\section*{Temperature slope of a forward diode at constant current}

A junction driven by a fixed current reports its temperature through its voltage $V$. The slope used for the conversion is
\begin{equation}
S=\left(\frac{\partial V}{\partial T}\right)_I .
\end{equation}
This page derives $S$, its limits in each parameter, and the crossovers between them.

\subsection*{Premises and derivation}

The junction has one temperature $T$, unit ideality and no series resistance. With $q>0$ the elementary charge and $k$ the Boltzmann constant,
\begin{equation}
I=I_s\left(e^{qV/kT}-1\right),\qquad I_s=C\,T^{g}e^{-E_{g0}/kT},
\label{law}
\end{equation}
where $C$, $g$ and $E_{g0}$ do not depend on $T$. A gap that falls linearly, $E_g=E_{g0}-\beta T$, keeps this form, because its factor $e^{\beta/k}$ is a constant absorbed in $C$. In that case $E_{g0}$ is the intercept of the line at $T=0$.

Write $x=I/I_s$, so that $V=(kT/q)\ln(1+x)$. At fixed $I$,
\begin{equation}
\frac{d\ln x}{dT}=-\frac{1}{T}\left(g+\frac{E_{g0}}{kT}\right).
\end{equation}
Differentiating $V$ then gives
\begin{equation}
S=\frac{k}{q}\left[\ln(1+x)-\frac{x}{1+x}\left(g+\frac{E_{g0}}{kT}\right)\right].
\label{full}
\end{equation}
For $x\to\infty$ the fraction $x/(1+x)$ tends to 1, and the forward formula follows:
\begin{equation}
S=-\frac{1}{T}\left(\frac{E_{g0}}{q}-V+\frac{g\,kT}{q}\right).
\label{forward}
\end{equation}

\subsection*{Dimensional analysis}

The current and $C$ enter through $I/C$, which $V$ fixes at given $T$, $g$ and $E_{g0}$. The six dimensional quantities $S,V,T,E_{g0},k,q$ contain three independent dimensions (voltage, temperature, charge). They form three groups, and $g$ is a fourth pure number:
\begin{equation}
s=-\frac{qS}{k},\qquad v=\frac{qV}{kT},\qquad e=\frac{E_{g0}}{kT},\qquad g .
\end{equation}
A positive $s$ means that the voltage falls on heating. With $a=e+g$, equation \eqref{full} becomes
\begin{equation}
s=\frac{a\,x}{1+x}-\ln(1+x)=a\left(1-e^{-v}\right)-v .
\label{scaled}
\end{equation}
The natural unit of slope is $k/q=$ 0.0862 mV/K.

\subsection*{Current at fixed temperature}

Expanding \eqref{scaled} at both ends gives
\begin{align}
x\ll1:&\quad s=(a-1)x-\left(a-\tfrac12\right)x^2+\dots\\
x\gg1:&\quad s=a-\ln x-\frac{a+1}{x}+\dots
\label{largex}
\end{align}
The slope therefore vanishes at zero current. Between the two ends,
\begin{equation}
\frac{ds}{dx}=\frac{a-1-x}{(1+x)^2},
\end{equation}
so for $a>1$ there is a maximum
\begin{equation}
x_*=a-1,\qquad v_*=\ln a,\qquad s_*=a-1-\ln a .
\end{equation}
Above $x_*$, $s$ decreases with current and, in the forward formula, reaches zero at $\ln x=a$. Between these two points the slope magnitude grows as the current falls. Where $x\gg a+1$, each decade of current removed adds $(k/q)\ln 10=$ 0.198 mV/K to it. Below $x_*$ the trend reverses.

\subsection*{Temperature at fixed current}

Let the diode show $V_r$ at a reference temperature $T_r$, and let the subscript $r$ mark values there. The forward law gives
\begin{equation}
V(T)=\frac{E_{g0}}{q}-\left(\frac{E_{g0}}{q}-V_r\right)\frac{T}{T_r}-\frac{g\,kT}{q}\ln\frac{T}{T_r},
\qquad s=s_r+g\ln\frac{T}{T_r}.
\label{VT}
\end{equation}

\textbf{Small excursions.} Since $d^2V/dT^2=-gk/(qT)$, a thermometer that converts voltage with the constant slope $S_r$ reports, for a true change $\Delta T$,
\begin{equation}
\Delta T_{\rm read}=\Delta T+\frac{g\,(\Delta T)^2}{2s_rT_r}+\dots
\label{err}
\end{equation}

\textbf{Low temperature.} For $g>0$ and $T\to0$, $V$ tends to $E_{g0}/q$ and $s$ falls logarithmically without bound. The slope changes sign, and $V$ has its maximum, at
\begin{equation}
T_0=T_r\,e^{-s_r/g}.
\end{equation}

\textbf{High temperature.} The saturation current rises until it equals the bias current, $x=1$. Let $L_r=\ln x_r$. The condition
\begin{equation}
L_r-g\ln\frac{T}{T_r}+e_r\left(\frac{T_r}{T}-1\right)=0
\end{equation}
is solved with the principal Lambert function $W$, defined by $We^{W}=z$:
\begin{equation}
T_1=\frac{e_rT_r/g}{W\!\left(\dfrac{e_r}{g}\,e^{(e_r-L_r)/g}\right)} .
\end{equation}
Far above $T_1$, $x\ll1$ and $s\simeq(a-1)x$, which tends to zero. Both $T_0$ and $T_1$ are crossovers of the law \eqref{law} continued with constant $C$, $g$ and $E_{g0}$.

\subsection*{Exponent and gap}

In the forward formula $s=(e-v)+g$. At fixed $V<E_{g0}/q$ and fixed $T$, the limits are
\begin{equation}
s=(e-v)\left[1+\frac{g}{e-v}\right]\ (g\ll e-v),\qquad
s=g\left[1+\frac{e-v}{g}\right]\ (g\gg e-v).
\end{equation}
The two contributions are equal at $g=e-v$.

For the gap at fixed $V$ and $T$, with $v>g$, a large gap gives $s=e\,[1-(v-g)/e]$ and a small gap gives $s=-(v-g)[1-e/(v-g)]$. The crossover is the sign change at $E_{g0}=qV-g\,kT$.

Fixed current is a different condition. Inserting $V$ from the forward law into \eqref{forward} yields
\begin{equation}
S=-\frac{k}{q}\left[g+\ln\frac{C\,T^{g}}{I}\right].
\end{equation}
The gap has cancelled: at equal $I$, $C$, $g$ and $T$, a wider gap raises $V$ and leaves $S$ unchanged.

\subsection*{Numbers for a 4H-SiC model diode}

The junction is at $V_r=$ 2.5 V and $T_r=$ 450 K. The model sets $E_{g0}$ equal to the compiled 4H-SiC band gap, 3.26 eV (Deguchi 2016), whose temperature is not stated, and takes an assumed exponent $g=$ 3. The results below belong to this model.

The groups are $e_r=$ 84.1, $v_r=$ 64.5 and $s_r=$ 22.6. Equation \eqref{forward} gives
\begin{equation}
S_r=-1.95\ \mathrm{mV/K}.
\end{equation}
The exponent term supplies 13.3 percent of it. The relative correction from the $-1$ in \eqref{law} is $a_re^{-v_r}/s_r$, whose decimal logarithm is $-27.4$.

The two model inputs act on the result as follows. Raising $g$ by 1 at fixed $V$ adds 0.0862 mV/K to the slope magnitude. Raising $E_{g0}$ by 0.1 eV at fixed $V$ adds 0.222 mV/K.

\begin{center}
\begin{tabular}{lll}
Parameter varied & Crossover & Value \\ \hline
$I$ (fixed $T$) & largest $s$ & 26.1 decades below bias \\
$I$ (fixed $T$) & $s=0$ & 9.81 decades above bias \\
$T$ (fixed $I$) & $s=0$, $T_0$ & 0.241 K \\
$T$ (fixed $I$) & $I_s=I$, $T_1$ & 1610 K \\
$g$ (fixed $V,T$) & equal terms & 19.6 \\
$E_{g0}$ (fixed $V,T$) & $s=0$ & 2.38 eV
\end{tabular}
\end{center}

The largest slope magnitude on the low-current side is 7.03 mV/K, reached at $V=$ 0.173 V. The working point lies on the branch where lowering the current raises the slope magnitude.

The junction voltage $V$, set by the current, is varied on a logarithmic axis at fixed $T=$ 450 K, $E_{g0}=$ 3.26 eV and $g=$ 3. In the full law $-S$ rises from small values to its maximum, then falls through the working point and changes sign at 3.38 V. The forward formula joins the full law above the maximum but misses the drop towards zero voltage.

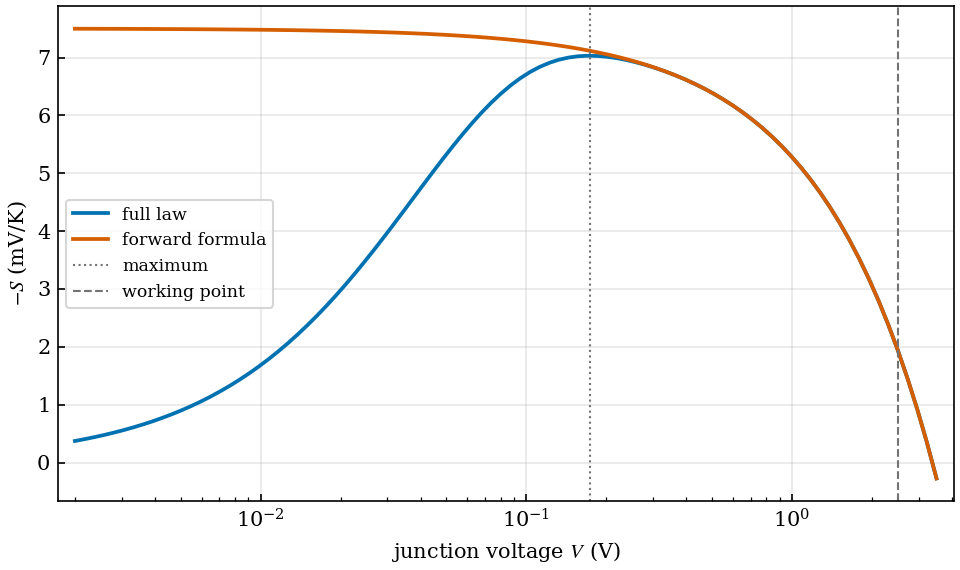

For a true rise of 50 K above $T_r$, the constant-slope thermometer reads too high by 0.369 K according to the leading term of \eqref{err}. The full logarithm in \eqref{VT} gives 0.356 K.